## Diffusion-limited etching at a mask edge and through a pinhole

A mould for a microlens can be etched into silicon through a small round opening in an inert mask. This section derives the motion of the silicon surface when transport of etchant through the liquid sets the rate. Three parts of the surface are treated: the floor far from any mask edge, the strip next to a straight edge, and the cavity under a pinhole.

### Model and result

The liquid is at rest and fills the etched space. The etchant has the constant diffusion coefficient $D$ and the initial concentration $C_0$, and $c=C/C_0$. The mask is thin, flat and impermeable. The reaction is so fast that $c=0$ on exposed silicon of every orientation.

Let $n$ moles of etchant remove one mole of silicon, of density $\rho$ and molar mass $M$. Etchant arrives at the surface at the rate $DC_0|\nabla c|$ per area, and a surface receding with normal speed $v$ consumes $n\rho v/M$. Hence

$$v=\frac{D}{\beta}\,|\nabla c|,\qquad \beta=\frac{n\rho}{MC_0}. \tag{1}$$

The results to be derived are these.

* **Far floor.** The depth is $s=2\lambda\sqrt{Dt}$, with
$$\sqrt{\pi}\,\lambda e^{\lambda^2}(1+\operatorname{erf}\lambda)=\frac1\beta. \tag{2}$$
* **Straight edge, leading order for $\beta\gg1$.** The undercut $u$ and the greatest depth $d$ of the bulge are
$$u=3b^2,\quad d=4b^2,\quad b^2=\left(\frac{\kappa}{12\beta}\right)^{2/3}\!\sqrt{Dt},\quad \kappa=\frac{4\sqrt2\,\Gamma(5/4)}{\pi^{3/2}}. \tag{3}$$
* **Pinhole of radius $a$, late times, $\beta\gg1$.** The cavity tends to a hemisphere of radius
$$R=\left(\frac{3Dat}{\pi\beta}\right)^{1/3}. \tag{4}$$

The left side of (2) rises steadily from zero without bound for $\lambda>0$, so $\lambda$ is unique. For $\beta\to\infty$ it gives $\lambda\to1/(\sqrt\pi\,\beta)$. The far depth then scales as $\beta^{-1}$, whereas the edge lengths scale as $\beta^{-2/3}$.

For the edge, $y$ points into the liquid, the original surface is $y=0$, the mask covers $x<0$, and $z=x+iy=re^{i\theta}$.

### First derivation: fields and local speeds

This route finds the concentration field and inserts its gradient into (1).

**Far floor.** The function

$$c=\frac{\operatorname{erf}\!\left(y/2\sqrt{Dt}\right)+\operatorname{erf}\lambda}{1+\operatorname{erf}\lambda}$$

obeys $\partial_tc=D\,\partial_y^2c$, starts from $c=1$ in $y>0$, and vanishes at $y=-2\lambda\sqrt{Dt}$. Its gradient there is $e^{-\lambda^2}/[\sqrt{\pi Dt}\,(1+\operatorname{erf}\lambda)]$. The surface speed is $\lambda\sqrt{D/t}$. Equation (1) turns these two expressions into (2).

**Edge: the field on the scale $\sqrt{Dt}$.** For $\beta\gg1$ the displacement of the surface is small on this scale. To leading order $c=0$ on $\theta=0$ and $\partial_\theta c=0$ on $\theta=\pi$. The functions $\sin\nu\theta$ with $\nu=m+\tfrac12$, $m=0,1,2,\dots$, satisfy both conditions, and expansion of the initial value 1 gives

$$c=\sum_{m=0}^{\infty}\frac{2}{\pi\nu}\sin(\nu\theta)\,g_\nu(r,t).$$

Each $g_\nu$ starts from 1 and evolves with the radial diffusion kernel:

$$g_\nu=\int_0^\infty \frac{r'}{2Dt}\,e^{-(r^2+r'^2)/4Dt}\,I_\nu\!\left(\frac{rr'}{2Dt}\right)dr'.$$

Since $I_\nu(q)\to(q/2)^\nu/\Gamma(\nu+1)$ for small $q$, the term $\nu=\tfrac12$ dominates near the edge. With $r'=2\sqrt{Dt}\,s$,

$$g_{1/2}\to\frac{1}{\Gamma(3/2)}\left(\frac{r}{2\sqrt{Dt}}\right)^{1/2}\int_0^\infty2s^{3/2}e^{-s^2}ds
=\frac{\Gamma(5/4)}{\Gamma(3/2)}\left(\frac{r}{2\sqrt{Dt}}\right)^{1/2}.$$

Multiplication by $4/\pi$ gives

$$c\to A\sqrt r\,\sin\frac\theta2,\qquad A=\kappa\,(Dt)^{-1/4}. \tag{5}$$

**Edge: the etched strip.** Let the strip have size $\delta$. By (1) and (5), $\dot\delta$ is of order $(D/\beta)A\delta^{-1/2}$, so $\delta$ is of order $\beta^{-2/3}\sqrt{Dt}$. Then $\delta^2/D$ is small compared with $t$, and $c$ obeys Laplace's equation in the strip, with (5) as its outer condition.

Take a complex coordinate $\zeta$ in the quadrant $\operatorname{Re}\zeta>0$, $\operatorname{Im}\zeta<0$, and set $c=A\operatorname{Re}\zeta$. The imaginary axis is then the silicon surface and the real axis carries the mask condition. Condition (5) requires $z\to-\zeta^2$ at large $|\zeta|$. Consider the map

$$z=f(\zeta,b)=5b^2-\zeta^2-\frac{8b^3}{\zeta+b}. \tag{6}$$

For real $\zeta>0$ the derivative $\partial_\zeta f$ vanishes where $\zeta(\zeta+b)^2=4b^3$, which has the single positive root $\zeta=b$. As $\zeta$ falls from infinity to zero, $z$ therefore runs along the top of the mask to $z=0$ and returns along the underside to $z=-3b^2$. On $\zeta=-ib\eta$, with $\eta>0$,

$$\frac{x}{b^2}=5+\eta^2-\frac{8}{1+\eta^2},\qquad \frac{y}{b^2}=-\frac{8\eta}{1+\eta^2}. \tag{7}$$

Here $x$ rises steadily with $\eta$. The boundary is traced once, so the map is one-to-one.

The speed law remains to be checked. The unit normal into the liquid is $\partial_\zeta f/|\partial_\zeta f|$, and $|\nabla c|=A/|\partial_\zeta f|$. Equation (1) becomes

$$-\dot b\,\operatorname{Re}\!\left(\partial_bf\;\overline{\partial_\zeta f}\right)=\frac{DA}{\beta}\quad\text{on }\zeta=-ib\eta. \tag{8}$$

With $q=\zeta/b$, the two factors are

$$\partial_bf=\frac{2b(5q+3)(q-1)}{(1+q)^2},\qquad
\overline{\partial_\zeta f}=\frac{2b(1+q)(q^2-3q+4)}{(1-q)^2},$$

where the second uses $\bar q=-q$ on the imaginary axis. Their product is

$$-4b^2\,\frac{5q^3-12q^2+11q+12}{1-q^2}.$$

For imaginary $q$ the odd powers are imaginary, and the real part is $-48b^2$ at every point of the surface. Thus (6) satisfies (8) everywhere if $48b^2\dot b=DA/\beta$. Integration from $b=0$ gives

$$16b^3=\frac D\beta\int_0^tA\,dt'=\frac{4\kappa}{3\beta}(Dt)^{3/4}. \tag{9}$$

This is the value of $b$ in (3). At $\eta=0$, (7) gives the undercut $3b^2$. The depth is greatest at $\eta=1$, where it equals $4b^2$ at the distance $x=2b^2$ from the edge. The undercut is three quarters of the bulge depth.

**Pinhole.** Once the cavity is much larger than $a$, the hole joins two regions that are wide on its scale. Let $h$ be the height above the mask plane and $\varrho$ the distance from the axis. Introduce $\sigma$ and $\tau$ by

$$h=a\sigma\tau,\qquad\varrho=a\sqrt{(1+\sigma^2)(1-\tau^2)},\qquad 0\le\tau\le1.$$

The mask is $\tau=0$ and the hole is $\sigma=0$. For a function of $\sigma$ alone, Laplace's equation reads $\partial_\sigma[(1+\sigma^2)\partial_\sigma c]=0$. The solution that tends to 1 in the bath and to 0 deep in the cavity is

$$c=\frac12+\frac1\pi\arctan\sigma.$$

In the cavity, at distance $r\gg a$ from the hole, this becomes $c\to a/(\pi r)$. The condition $c=0$ at $r=R$ shifts it by the constant $a/(\pi R)$, which vanishes as $R/a\to\infty$. So

$$c=\frac a\pi\left(\frac1r-\frac1R\right),\qquad \dot R=\frac{Da}{\pi\beta R^2}. \tag{10}$$

Integration gives (4) at late times, when the starting size no longer contributes to leading order.

To see that the shape tends to this hemisphere, perturb the wall to $R+\epsilon P_l(\cos\vartheta)$. Here $\vartheta$ is the angle from the axis, and $l$ is even so that no flux crosses the mask. To first order in $\epsilon$, the field that vanishes on the wall is

$$c=\frac a\pi\left[\frac1r-\frac1R+\epsilon\,\frac{r^l}{R^{l+2}}P_l(\cos\vartheta)\right].$$

Its radial gradient at the perturbed wall gives

$$\dot\epsilon=-(l+2)\frac{Da}{\pi\beta R^3}\,\epsilon,\qquad\text{so}\qquad\frac\epsilon R\propto R^{-(l+3)}.$$

The relative deviation decays as the cavity grows.

### Second derivation: sinks, weights and accumulated supply

This route replaces the local speeds by integrals over the history of the process.

**Far floor.** Continue $c$ by zero into the silicon. The extended function diffuses on the whole line, starts as a unit step, and loses material at the moving surface at the rate $\beta\dot s$. At the surface itself the step contributes $\tfrac12\operatorname{erfc}\lambda$, and the sinks must cancel it:

$$\frac12\operatorname{erfc}\lambda=\int_0^t\frac{\beta\dot s(t')}{\sqrt{4\pi D(t-t')}}\exp\!\left[-\frac{(s(t)-s(t'))^2}{4D(t-t')}\right]dt'.$$

Put $s=2\lambda\sqrt{Dt}$ and $t'=t\sin^2\varphi$. The right side becomes

$$\frac{\beta\lambda}{2\sqrt\pi}\,J,\qquad J=2\int_0^{\pi/2}\exp\!\left[-\lambda^2\frac{1-\sin\varphi}{1+\sin\varphi}\right]d\varphi.$$

With $w^2=(1-\sin\varphi)/(1+\sin\varphi)$ this is

$$J=4\int_0^1\frac{e^{-\lambda^2w^2}}{1+w^2}\,dw=\pi e^{\lambda^2}(1-\operatorname{erf}^2\lambda).$$

For the last step, multiply both sides by $e^{-\lambda^2}$. Both then equal $\pi$ at $\lambda=0$, and both have the derivative $-4\sqrt\pi\,e^{-\lambda^2}\operatorname{erf}\lambda$. Division of the balance by $\tfrac12(1-\operatorname{erf}\lambda)$ leaves $1=\beta\sqrt\pi\,\lambda e^{\lambda^2}(1+\operatorname{erf}\lambda)$, which is (2).

**Edge: the strength of the singularity.** On the scale $\sqrt{Dt}$ no other length enters the leading-order problem, so $c\to A\sqrt r\sin(\theta/2)$ with $A=\kappa(Dt)^{-1/4}$ and $\kappa$ a pure number. To find it, weight $c$ with

$$\phi=\frac{\sin(\theta/2)}{\sqrt{r\tau}}\,e^{-r^2/4D\tau},\qquad\tau=T-t.$$

This $\phi$ obeys the diffusion equation in $\tau$, vanishes on the opening and has no flux through the mask. By Green's identity, $\int\phi c\,dS$ over the liquid changes through a small arc around the edge alone, at the rate $-\tfrac\pi2DA\,\tau^{-1/2}$. The integral vanishes as $t\to T$. Its initial value must therefore equal the total loss:

$$\Gamma(3/4)\,(4D)^{3/4}\,T^{1/4}=\frac{\pi D}{2}\int_0^T\frac{A\,dt}{\sqrt{T-t}}
=\frac\pi2\,\kappa D^{3/4}\,T^{1/4}\,\mathrm B\!\left(\tfrac34,\tfrac12\right).$$

With $\mathrm B(\tfrac34,\tfrac12)=\Gamma(\tfrac34)\sqrt\pi/\Gamma(\tfrac54)$ this yields the $\kappa$ of (3).

**Accumulated supply.** In the strip and in the cavity $c$ obeys Laplace's equation. With $c$ again continued by zero into the silicon, define

$$W(\mathbf r,t)=\frac D\beta\int_0^tc(\mathbf r,t')\,dt'.$$

A point in the etched region $E$ is reached by the surface at some time $t_f(\mathbf r)$, and the integral starts there. Two differentiations give

$$\nabla^2W=-\frac D\beta\,\nabla c(t_f)\cdot\nabla t_f=\frac{D}{\beta}\,\frac{|\nabla c|}{v}=1\quad\text{in }E,$$

because $\nabla t_f$ has magnitude $1/v$ and points against $\nabla c$. In the original liquid $\nabla^2W=0$. On the current surface both $W$ and $\nabla W$ vanish. The shape at time $t$ thus follows from the accumulated supply, without tracking earlier shapes.

**Edge: the shape is forced.** Far from the strip $W\to P\sqrt r\sin(\theta/2)$, with $P=(D/\beta)\int_0^tA\,dt'$. Define

$$G=\bar z-4\,\partial_zW\ \text{ in }E,\qquad G=z-4\,\partial_zW\ \text{ for }y>0.$$

Since $\nabla^2=4\partial_z\partial_{\bar z}$, $G$ is analytic in both parts. The two forms agree on the opening, where $\bar z=z$. $G$ is real on both faces of the mask and equals $\bar z$ on the silicon surface.

Let $z=f(\zeta)$ map the same quadrant as before onto the liquid, with $f\to-\zeta^2$ at infinity and with the mask edge at $\zeta=b$. Both $f$ and $G(f)$ are real on the real axis, so reflection extends them to $\operatorname{Re}\zeta>0$. On the imaginary axis $G(f(\zeta))=\overline{f(\zeta)}=f(-\zeta)$. This relation continues $f$ to the whole plane.

At the mask edge $\partial_zW$ diverges as $z^{-1/2}$, while $z$ varies there as $(\zeta-b)^2$. So $f(-\zeta)$ has a simple pole at $\zeta=b$ and no other. At infinity $\partial_zW\to0$, so $f(-\zeta)-f(\zeta)\to0$ and $f$ has no linear term. By Liouville's theorem,

$$f=k-\zeta^2+\frac{p}{\zeta+b}.$$

The mask edge requires $f'(b)=0$ and $f(b)=0$, which give $p=-8b^3$ and $k=5b^2$. This is (6), now obtained without the speed law (8).

The size follows from the far field. There $-4\partial_zW\to iP/\sqrt z=P/\zeta$, while (6) gives $f(-\zeta)-f(\zeta)\to16b^3/\zeta$. Hence $P=16b^3$, which is (9), and (3) follows.

**Pinhole.** Deep in a large cavity $c\to0$, and by antisymmetry about the mask plane $c=\tfrac12$ in the hole. Suppose that the flux density through the hole, divided by $C_0$, is $j=j_0/\sqrt{a^2-\varrho^2}$. It lowers $c$ at a point of the hole by $\int j\,dS/(2\pi D\ell)$, with $\ell$ the distance from that point.

In polar coordinates about the point, $dS/\ell=d\ell\,d\psi$. Along any chord $a^2-\varrho^2=L^2-\xi^2$, where $L$ is half the chord and $\xi$ is measured from its middle, so each chord contributes $\int_{-L}^{L}d\xi/\sqrt{L^2-\xi^2}=\pi$. The chords cover directions $\psi$ from 0 to $\pi$. The drop is therefore $\pi j_0/(2D)$ at every point of the hole, as required. Setting it to $\tfrac12$ gives $j_0=D/\pi$ and the total flow $2\pi aj_0=2Da$.

The accumulated supply is then $2Dat/\beta$ to leading order at late times. It enters a large cavity as if from a point, so $W\to(2Dat/\beta)/(2\pi r)$ for $a\ll r\ll R$. The radial function with $\nabla^2W=1$ and $W=W'=0$ at $r=R$ is

$$W=\frac{r^2}{6}+\frac{R^3}{3r}-\frac{R^2}{2}.$$

Comparison of the $1/r$ terms gives $R^3/3=Dat/(\pi\beta)$, which is (4).

### Numbers for a model etch

Take a pinhole of radius 3 µm and a model etchant with assumed $\beta=$ 100 and assumed $D=$ 10⁻⁵ cm²/s. After 3600 s, (4) gives a mould radius of 46.9 µm, which is more than ten pinhole radii.

At the straight edge of a wide window in the same model, after 600 s, the lengths are as follows.

| Quantity | Value (µm) |
|---|---|
| Diffusion length $\sqrt{Dt}$ | 775 |
| Far depth $2\lambda\sqrt{Dt}$ | 8.69 |
| Undercut $3b^2$ | 19.5 |
| Bulge depth $4b^2$ | 26.0 |

The coefficients in (3) are $u=$ 0.542 $\beta^{-2/3}\sqrt{Dt}$ and $d=$ 0.722 $\beta^{-2/3}\sqrt{Dt}$. In this model the leading-order bulge is deeper than the far floor.

The deepest point of the etched strip lies out in the window, not at the mask edge, and it moves away from the edge as the etch proceeds. The curves show the leading-order silicon surface (7) after 150 s, 300 s and 600 s, with $\beta=$ 100 and $D=$ 10⁻⁵ cm²/s held fixed. The mask covers $x<0$, and the flat part of each curve at $y=0$ is silicon that the undercut has not yet reached.

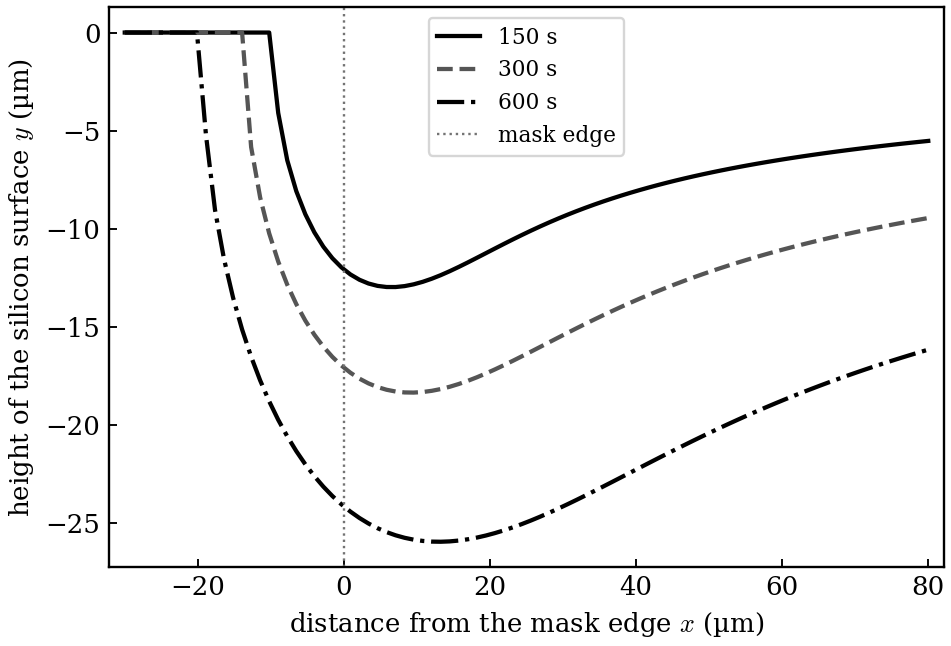

### What each route assumes

Both routes use the premises of the model: liquid at rest, constant $D$, a thin inert mask, and $c=0$ on exposed silicon. Equation (2) holds for any $\beta>0$. The edge law needs $\beta\gg1$, an edge straight on the scale $\sqrt{Dt}$, and a window wide on that scale. The hemisphere law is derived for $\beta\gg1$ and $R\gg a$, with a bath and a mask that extend far beyond the hole and the cavity.

**The first route** assumes a form for each field and verifies it. For the floor this is the error-function profile. For the edge it is the map (6) with one growing length $b$, which the speed law confirms at every point of the surface. For the pinhole it is the spheroidal field, and the approach to a hemisphere is shown for small axisymmetric deviations.

**The second route** assumes $s\propto\sqrt t$ for the floor but no concentration profile. Its accumulated supply requires that the surface pass each point once and never return. For the edge it assumes that the liquid region is simply connected and that $W$ has a square-root singularity at the mask edge; the map then follows. For the pinhole it assumes a radial $W$ in the large cavity and yields the radius without a stability argument.

The routes share the coordinate $\zeta$ at the edge. They differ in how they fix the shape: the first by the instantaneous speed, the second by the total supply since the start.